# Same quadrupole coefficient for V³⁺ (3d², ³F) and Co²⁺ (3d⁷, ⁴F), or opposite signs?

## Question

I am modelling two impurity ions, V³⁺ and Co²⁺, that occupy the same kind of low-symmetry site in a model gate oxide. The potential energy of one 3d electron in the site is

$$V(\mathbf r)=A\,(3z^2-r^2)+B\,(x^2-y^2).$$

My parameters are all assumed:

- $A$ = 1.0 eV Å$^{-2}$ and $B$ = 0.6 eV Å$^{-2}$ for both ions
- $\langle r^2\rangle$ = 0.50 Å$^2$ for V³⁺
- $\langle r^2\rangle$ = 0.35 Å$^2$ for Co²⁺

I keep the Hund ground term of each ion, ³F and ⁴F, and leave out mixing with other terms, spin–orbit coupling and crystal-field terms of any other rank.

I want to replace the sum over electrons by Stevens operator equivalents. The coefficient I have seen carries a sign that changes at half filling. V³⁺ lies below half filling and Co²⁺ above it, so I expected their level schemes to be inverted relative to each other.

1. What is the coefficient for each ion, and how is it derived?
2. What are the seven orbital energies of each ion?
3. How far apart are the two lowest levels?

## Answer

The coefficient is $-2/105$ for both ions, so the schemes are not inverted. A second factor in the formula also changes sign between your two ions. Below, $\mathbf L$ and $\mathbf l$ are dimensionless (in units of $\hbar$), $n$ is the number of electrons in the shell $l^n$, and all electrons of an ion share one normalised radial function.

### 1. What the operator equivalent says

The components of $\sum_i(3r_{ia}r_{ib}-r_i^2\delta_{ab})$, with $a,b=x,y,z$, form a rank-2 tensor that acts on the orbital variables alone. By the Wigner–Eckart theorem, its matrix elements within a single term are proportional to those of the rank-2 tensor built from $\mathbf L$:

$$\sum_i(3r_{ia}r_{ib}-r_i^2\delta_{ab})=\alpha_L\langle r^2\rangle\left[\tfrac32(L_aL_b+L_bL_a)-L(L+1)\delta_{ab}\right].$$

The $zz$ component, and one third of the difference between the $xx$ and $yy$ components, give

$$\sum_i(3z_i^2-r_i^2)=\alpha_L\langle r^2\rangle\,[3L_z^2-L(L+1)],$$

$$\sum_i(x_i^2-y_i^2)=\alpha_L\langle r^2\rangle\,(L_x^2-L_y^2).$$

One number $\alpha_L$ serves both operators, and one diagonal matrix element is enough to find it.

### 2. One electron

The recursion for spherical harmonics is

$$\cos\theta\,Y_{lm}=c_{l+1,m}Y_{l+1,m}+c_{l,m}Y_{l-1,m},\qquad c_{l,m}^2=\frac{l^2-m^2}{4l^2-1}.$$

The squared norm of the right-hand side is

$$\langle\cos^2\theta\rangle=c_{l+1,m}^2+c_{l,m}^2=\frac{2l(l+1)-2m^2-1}{(2l-1)(2l+3)}.$$

Therefore

$$\langle lm|3\cos^2\theta-1|lm\rangle=-\frac{2\,[3m^2-l(l+1)]}{(2l-1)(2l+3)}.$$

For d electrons this equals $-4/7$ for $m=\pm2$, $+2/7$ for $m=\pm1$ and $+4/7$ for $m=0$.

### 3. The Hund ground term of $l^n$

Take the state with $M_S=S$ and $M_L=L$. It is a single Slater determinant.

**Up to half filling.** The $n=2S$ electrons have parallel spins and occupy $m=l,\,l-1,\dots,l-n+1$. Hence

$$L=\frac{n(2l+1-n)}{2}.$$

The sum needed for the quadrupole is

$$\sum_{\text{occ}}[3m^2-l(l+1)]=\frac{n(2l+1-n)(2l+1-2n)}{2}=L(2l+1-4S).$$

To prove the first equality, call the middle expression $F(n)$. Then $F(0)=0$, and $F(n)-F(n-1)=3(l-n+1)^2-l(l+1)$, which is the contribution of the $n$th electron.

**Above half filling.** The $2l+1$ spin-up electrons fill every $m$ once, and their sum is $F(2l+1)=0$. The other $n'=n-(2l+1)$ electrons have spin down and again occupy the highest $m$ values. Now $2S=2l+1-n'$, so

$$\sum_{\text{occ}}[3m^2-l(l+1)]=L(2l+1-2n')=-L(2l+1-4S).$$

In the same state, the operator equivalent has the value $3L^2-L(L+1)=L(2L-1)$. Equating the two sides gives, for $L\neq0$,

$$\boxed{\alpha_L=\mp\frac{2(2l+1-4S)}{(2l-1)(2l+3)(2L-1)}}$$

with the upper sign below half filling and the lower sign above it.

### 4. Your two ions

Both have $l=2$ and $L=3$, so the denominator is $3\cdot7\cdot5=105$.

- **V³⁺**, $S=1$, upper sign: $\alpha_L=-2(5-4)/105=-2/105$.
- **Co²⁺**, $S=3/2$, lower sign: $\alpha_L=+2(5-6)/105=-2/105$.

The prefix changes sign, and so does $2l+1-4S$. In terms of occupation, five of the seven Co²⁺ electrons form a filled spin-up set with zero quadrupole. The remaining two occupy $m=2$ and $m=1$, exactly as in V³⁺.

**Check on a different state.** Applying $L_-$ twice to the d² determinant $|2,1|$ (spin-up orbitals labelled by $m$) gives

$$|L{=}3,M_L{=}1\rangle=\frac{2\,|1,0|+\sqrt6\,|2,-1|}{\sqrt{10}}.$$

The one-electron values then give

$$\frac25\left(\frac27+\frac47\right)+\frac35\left(-\frac47+\frac27\right)=\frac{6}{35}.$$

The operator equivalent gives $-\frac{2}{105}(3-12)=\frac{6}{35}$, in agreement.

### 5. Diagonalising the site Hamiltonian

Define two energies for each ion,

$$a=\alpha_LA\langle r^2\rangle,\qquad b=\alpha_LB\langle r^2\rangle.$$

The units are (eV Å$^{-2}$)(Å$^2$) = eV. Within the F term,

$$H=a\,(3L_z^2-12)+b\,(L_x^2-L_y^2),\qquad L_x^2-L_y^2=\tfrac12(L_+^2+L_-^2).$$

| Ion | $a$ / meV | $b$ / meV |
|---|---:|---:|
| V³⁺ | −9.52 | −5.71 |
| Co²⁺ | −6.67 | −4 |

The second term changes $M_L$ by $\pm2$. Use the combinations $|k_s\rangle=(|k\rangle+s|{-k}\rangle)/\sqrt2$ with $s=\pm1$. The $7\times7$ matrix then separates into small blocks.

**Odd $M_L$.** The basis is $|3_s\rangle,|1_s\rangle$, with one block for each $s$:

$$\begin{pmatrix}15a&\sqrt{15}\,b\\ \sqrt{15}\,b&-9a+6sb\end{pmatrix}$$

$$E_{s}^{\pm}=3a+3sb\pm\sqrt{(12a-3sb)^2+15b^2}.$$

**Even $M_L$.** The state $|2_-\rangle$ has energy 0. The basis $|2_+\rangle,|0\rangle$ gives

$$\begin{pmatrix}0&\sqrt{60}\,b\\ \sqrt{60}\,b&-12a\end{pmatrix}$$

$$E_0^{\pm}=-6a\pm\sqrt{36a^2+60b^2}.$$

The energies, measured from the centre of gravity of the term, are:

| Level | V³⁺ / meV | Co²⁺ / meV |
|---|---:|---:|
| $E_{+}^{-}$ | -145.35 | -101.74 |
| $E_{-}^{-}$ | -144.71 | -101.30 |
| $E_0^{-}$ | -15.14 | -10.60 |
| $\lvert2_-\rangle$ | 0 | 0 |
| $E_{+}^{+}$ | 53.92 | 37.74 |
| $E_{-}^{+}$ | 121.85 | 85.30 |
| $E_0^{+}$ | 129.42 | 90.60 |

Each orbital level carries the spin degeneracy $2S+1$: three for V³⁺ and four for Co²⁺. Because $\alpha_L$, $A$ and $B$ are the same for both ions, every Co²⁺ energy is the corresponding V³⁺ energy multiplied by the ratio of the $\langle r^2\rangle$ values, 0.700.

### 6. The two lowest levels

At $B=0$ and $a<0$, both $E_+^-$ and $E_-^-$ equal $15a$. They are the $M_L=\pm3$ doublet. The rhombic term splits this doublet by

$$\Delta=E_-^--E_+^-.$$

The result is

- **V³⁺:** $\Delta$ = 0.639 meV
- **Co²⁺:** $\Delta$ = 0.447 meV

The splitting is small compared with $|b|$ because three steps of $\Delta M_L=\pm2$ are needed to connect $M_L=3$ with $M_L=-3$. Expanding the square roots for $a,b<0$, the terms linear and quadratic in $b$ cancel in the difference, which leaves

$$\Delta\simeq\frac{5|b|^3}{16a^2}.$$

This leading term gives 0.643 meV for V³⁺ and 0.450 meV for Co²⁺.

The exact splitting and its leading term are compared for V³⁺ as $B$ varies, with $A$ = 1.0 eV Å$^{-2}$ and $\langle r^2\rangle$ = 0.50 Å$^2$ held fixed. The two curves are nearly indistinguishable at the assumed $B$ = 0.6 eV Å$^{-2}$, marked by the vertical line. At larger $B$ the leading term overestimates the splitting.

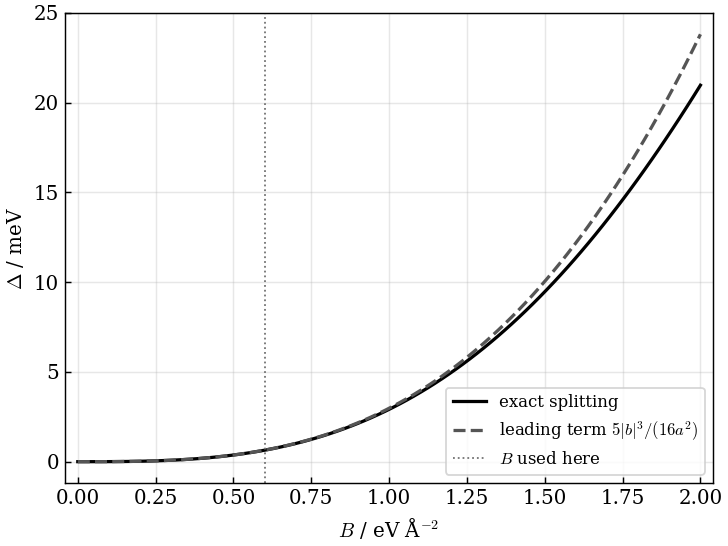

### What the wrong sign would have done

Replacing $\alpha_L$ by $-\alpha_L$ changes $H$ into $-H$ and turns the level scheme upside down. For Co²⁺, the lowest level would then be the one derived from $M_L=0$, and the next would lie 5.30 meV above it. With the correct sign, both ions have the split $M_L=\pm3$ doublet at the bottom.